## Width and shift of an optical phonon from symmetric decay

An optical phonon of frequency $\omega_0$ that is coupled to pairs and triples of lower phonons acquires a linewidth and a frequency shift. When the energy is shared equally among the decay products, both quantities depend on temperature through the same two factors. They follow here from the equation of motion of the phonon amplitude.

### Premises and conventions

1. The crystal has fixed volume. The optical mode has annihilation operator $a$, and the lower modes have operators $b_\lambda$ and harmonic frequencies $\omega_\lambda$.
2. Of the cubic and quartic anharmonic terms, the model keeps the resonant ones, in which one optical phonon is exchanged for two or three lower phonons:
$$H=\hbar\omega_0a^\dagger a+\sum_\lambda\hbar\omega_\lambda b_\lambda^\dagger b_\lambda+\hbar\sum_p\left(g_p\,a^\dagger P_p+g_p^*P_p^\dagger a\right).$$
Here $P_p=b_1b_2$ for a pair and $P_p=b_1b_2b_3$ for a triple. The modes within one combination are distinct, and each lower mode belongs to one combination.
3. The decay is symmetric. If $\Omega_p$ is the sum of the frequencies in combination $p$, each member of a pair has frequency $\Omega_p/2$ and each member of a triple has $\Omega_p/3$.
4. The sums $\Omega_p$ form a continuum, described by the smooth functions
$$J_3(\Omega)=\sum_{\text{pairs}}|g_p|^2\delta(\Omega-\Omega_p),\qquad J_4(\Omega)=\sum_{\text{triples}}|g_p|^2\delta(\Omega-\Omega_p).$$
They vanish outside $|\Omega-\omega_0|<W$, vary on the scale $W$, and do not depend on temperature.
5. The coupling is weak and the window narrow: $\Gamma,|\Delta|\ll W\ll\omega_0$, where $\Gamma$ is the full width at half maximum and $\Delta$ the shift, both as angular frequencies. Results are taken to second order in $g_p$ and to leading order in $W/\omega_0$.
6. At $t=0$ the lower modes are in thermal equilibrium at temperature $T$ and uncorrelated with the optical mode, whose amplitude $\langle a\rangle$ is nonzero.

The Bose function is $n(\omega)=1/(e^{\hbar\omega/kT}-1)$, with $k$ the Boltzmann constant.

### Equations of motion

The Heisenberg equation $i\hbar\,\dot O=[O,H]$ gives, with $[a,a^\dagger]=1$,
$$i\dot a=\omega_0a+\sum_pg_pP_p,\qquad i\dot P_p=\Omega_pP_p+g_p^*[P_p,P_p^\dagger]\,a .$$
The second equation has no cross terms because different combinations share no mode. Its formal solution is
$$P_p(t)=e^{-i\Omega_pt}P_p(0)-ig_p^*\int_0^te^{-i\Omega_p(t-t')}\,[P_p,P_p^\dagger](t')\,a(t')\,dt'.$$

The commutator carries the whole temperature dependence. Let $N_i=b_i^\dagger b_i$, so that $b_ib_i^\dagger=N_i+1$. For a pair,
$$[P,P^\dagger]=(N_1+1)(N_2+1)-N_1N_2=1+N_1+N_2 ,$$
and for a triple,
$$[P,P^\dagger]=\prod_{i=1}^3(N_i+1)-\prod_{i=1}^3N_i=1+\sum_iN_i+\sum_{i<j}N_iN_j .$$
The first product belongs to the creation of the lower phonons and the second to their recombination.

Now take expectation values. The thermal state gives $\langle P_p(0)\rangle=0$. The integral already carries one factor $g_p^*$, and substitution into the equation for $a$ supplies a factor $g_p$. To second order the remaining average may therefore be taken without coupling, where it factorises:
$$\langle[P_p,P_p^\dagger]a\rangle=\langle[P_p,P_p^\dagger]\rangle_T\langle a\rangle .$$
Distinct modes are independent in equilibrium, so $\langle N_iN_j\rangle_T=\langle N_i\rangle_T\langle N_j\rangle_T$. By premise 3 the thermal factors are
$$F_3(\Omega)=1+2n(\Omega/2),\qquad F_4(\Omega)=1+3n(\Omega/3)+3n(\Omega/3)^2 .$$

### From memory kernel to width and shift

Remove the free oscillation by writing $\langle a(t)\rangle=\alpha(t)e^{-i\omega_0t}$. Then
$$\dot\alpha(t)=-\int_0^td\tau\,\alpha(t-\tau)\int d\Omega\,\left[J_3F_3+J_4F_4\right]e^{i(\omega_0-\Omega)\tau}.$$
The smooth functions $J_3$ and $J_4$ vary on the scale $W$, so the inner integral decays for $\tau\gg1/W$. The amplitude $\alpha$ changes on the longer scales $1/\Gamma$ and $1/|\Delta|$. For $t\gg1/W$ one may thus replace $\alpha(t-\tau)$ by $\alpha(t)$ and extend the upper limit to infinity. With a convergence factor $e^{-\eta\tau}$,
$$\int_0^\infty e^{i(\omega_0-\Omega)\tau-\eta\tau}d\tau=\frac{\eta+i(\omega_0-\Omega)}{\eta^2+(\omega_0-\Omega)^2}\;\xrightarrow{\eta\to0^+}\;\pi\delta(\omega_0-\Omega)+i\,\mathcal P\frac1{\omega_0-\Omega},$$
where $\mathcal P$ denotes the principal value. Hence $\dot\alpha=-(\gamma+i\Delta)\alpha$, with
$$\gamma=\pi\left[J_3(\omega_0)F_3(\omega_0)+J_4(\omega_0)F_4(\omega_0)\right],\qquad \Delta=\mathcal P\!\int\frac{J_3F_3+J_4F_4}{\omega_0-\Omega}\,d\Omega .$$

The one-sided Fourier transform of $e^{-i(\omega_0+\Delta)t-\gamma t}$ has real part $\gamma/[(\omega-\omega_0-\Delta)^2+\gamma^2]$. This is a Lorentzian centred at $\omega_0+\Delta$ with full width $\Gamma=2\gamma$.

The delta function fixes the thermal factors in $\gamma$ at $\omega_0$. In $\Delta$ they stand under the integral, and the narrow window is needed. Replacing $F_3(\Omega)$ by $F_3(\omega_0)$ leaves the remainder
$$-\int J_3(\Omega)\,\frac{F_3(\Omega)-F_3(\omega_0)}{\Omega-\omega_0}\,d\Omega ,$$
whose magnitude is at most $2W\max J_3\,\max|F_3'|$. Since $F_3=\coth u$ with $u=\hbar\Omega/4kT$,
$$\left|\frac{d\ln F_3}{d\ln\Omega}\right|=\frac{2u}{\sinh2u}\le1 .$$
The remainder is therefore at most $(2W/\omega_0)\max J_3\,F_3(\omega_0)$ to leading order, and it is dropped under premise 5. For triples, set $v=\hbar\Omega/6kT$. Then $F_4=(3\coth^2v+1)/4$ and
$$\left|\frac{d\ln F_4}{d\ln\Omega}\right|=\frac{6v\cosh v}{\sinh v\,(4\cosh^2v-1)}\le\frac{6\cosh v}{4\cosh^2v-1}\le2 ,$$
so the same argument applies with twice the bound.

### Result

Define
$$x=\frac{\hbar\omega_0}{2kT},\qquad y=\frac{\hbar\omega_0}{3kT}.$$
The width and shift are
$$\boxed{\Gamma(T)=A\left[1+\frac2{e^x-1}\right]+B\left[1+\frac3{e^y-1}+\frac3{(e^y-1)^2}\right]}$$
$$\boxed{\Delta(T)=C\left[1+\frac2{e^x-1}\right]+D\left[1+\frac3{e^y-1}+\frac3{(e^y-1)^2}\right]}$$
with the temperature-independent coefficients
$$A=2\pi J_3(\omega_0),\quad B=2\pi J_4(\omega_0),\quad C=\mathcal P\!\int\frac{J_3\,d\Omega}{\omega_0-\Omega},\quad D=\mathcal P\!\int\frac{J_4\,d\Omega}{\omega_0-\Omega}.$$
$A$ and $B$ are non-negative. $C$ and $D$ can have either sign: combinations with $\Omega>\omega_0$ lower the phonon frequency, and those with $\Omega<\omega_0$ raise it.

### Limits

As $T\to0$ the Bose functions vanish, so $\Gamma\to A+B$ and $\Delta\to C+D$.

For $kT\gg\hbar\omega_0$, use $\coth z=1/z+z/3+O(z^3)$. The two-phonon factor becomes
$$\coth\frac x2=\frac2x+\frac x6+O(x^3).$$
The three-phonon factor becomes
$$\frac14+\frac34\coth^2\frac y2=\frac14+\frac34\left[\frac4{y^2}+\frac23+O(y^2)\right]=\frac3{y^2}+\frac34+O(y^2).$$
Inserting $x$ and $y$ gives
$$\Gamma(T)= \frac{4kT}{\hbar\omega_0}A+27B\left(\frac{kT}{\hbar\omega_0}\right)^2+\frac{3B}4+O\!\left(\frac{\hbar\omega_0}{kT}\right).$$
The constant $3B/4$ has two parts: $B/4$ stands beside the squared hyperbolic cotangent, and $B/2$ comes from the expansion of that square. The shift has the same expansion with $A\to C$ and $B\to D$.

### Numerical illustration: germanium at high temperature

Frequencies and widths are now expressed as wavenumbers, that is, divided by $2\pi c$. Then $\hbar\omega_0=hc\,\tilde\nu_0$, and the boxed formulas keep their form. The compiled optical-phonon wavenumber of germanium is 300.9 cm$^{-1}$ at 300 K (Ioffe Institute). It is identified with the shifted frequency $\tilde\nu_0+\Delta$ at that temperature.

The coefficients are assumed model parameters: $A=$ 0.7 cm$^{-1}$, $B=$ 0.02 cm$^{-1}$, $C=$ −1.0 cm$^{-1}$ and $D=$ −0.03 cm$^{-1}$. The crystal is taken to be solid at every temperature considered. The widths and shifts below are those of this model.

The unshifted wavenumber solves
$$\tilde\nu_0+\Delta(\tilde\nu_0,T)=\tilde\nu_{\rm obs}\quad\text{at }T=\text{300 K},$$
which gives $\tilde\nu_0=$ 304.17 cm$^{-1}$. With this value the formulas yield:

| $T$ (K) | $\Gamma$ (cm$^{-1}$) | $\Delta$ (cm$^{-1}$) | $\tilde\nu_0+\Delta$ (cm$^{-1}$) |
|---|---|---|---|
| 300 | 2.27 | -3.27 | 300.9 |
| 600 | 4.91 | -7.09 | 297.1 |
| 900 | 8.09 | -11.71 | 292.5 |
| 1200 | 11.77 | -17.11 | 287.1 |

At 1200 K the three-phonon term supplies 34.6 percent of the width, compared with 11.8 percent at 300 K. The high-temperature expression, including $3B/4$, gives 11.753 cm$^{-1}$ at 1200 K, and the full formula gives 11.774 cm$^{-1}$. Their difference is accounted for by the next term of the expansion, $Ax/6=$ 0.021 cm$^{-1}$. **The model phonon at 1200 K therefore has a full width of 11.8 cm$^{-1}$ and a frequency of 287.1 cm$^{-1}$.**

The full width $\Gamma$ of the model phonon is plotted against temperature together with its two-phonon and three-phonon terms, for fixed $\tilde\nu_0=$ 304.17 cm$^{-1}$, $A=$ 0.7 cm$^{-1}$ and $B=$ 0.02 cm$^{-1}$. The total starts from the flat low-temperature value $A+B=$ 0.72 cm$^{-1}$. At high temperature the two-phonon term rises almost linearly, while the three-phonon term curves upward and makes up a growing share of the width.

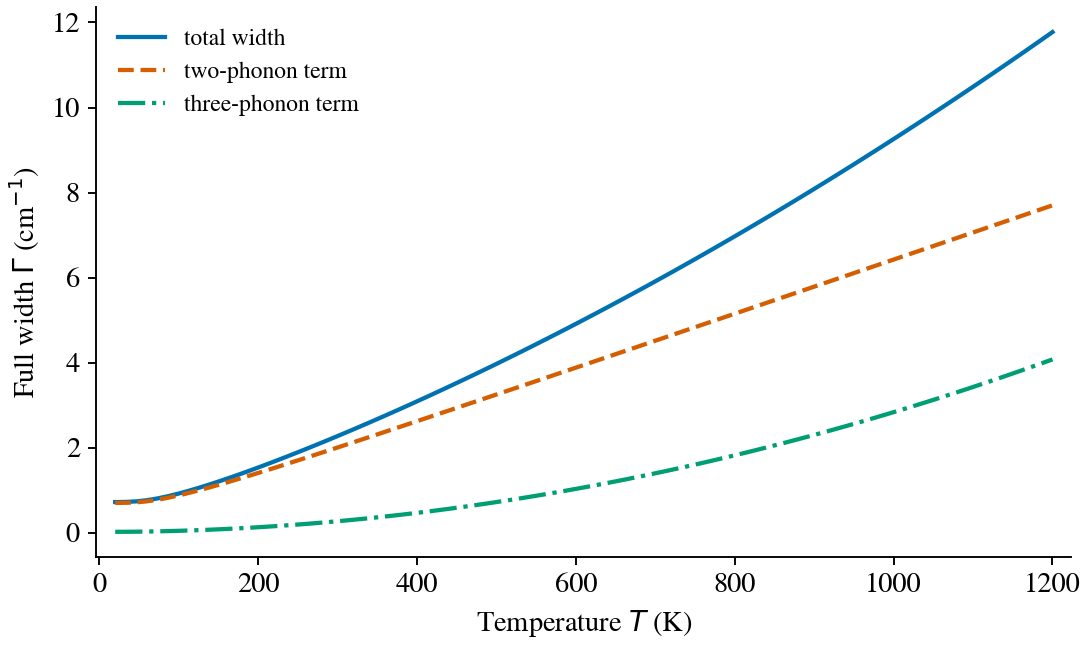

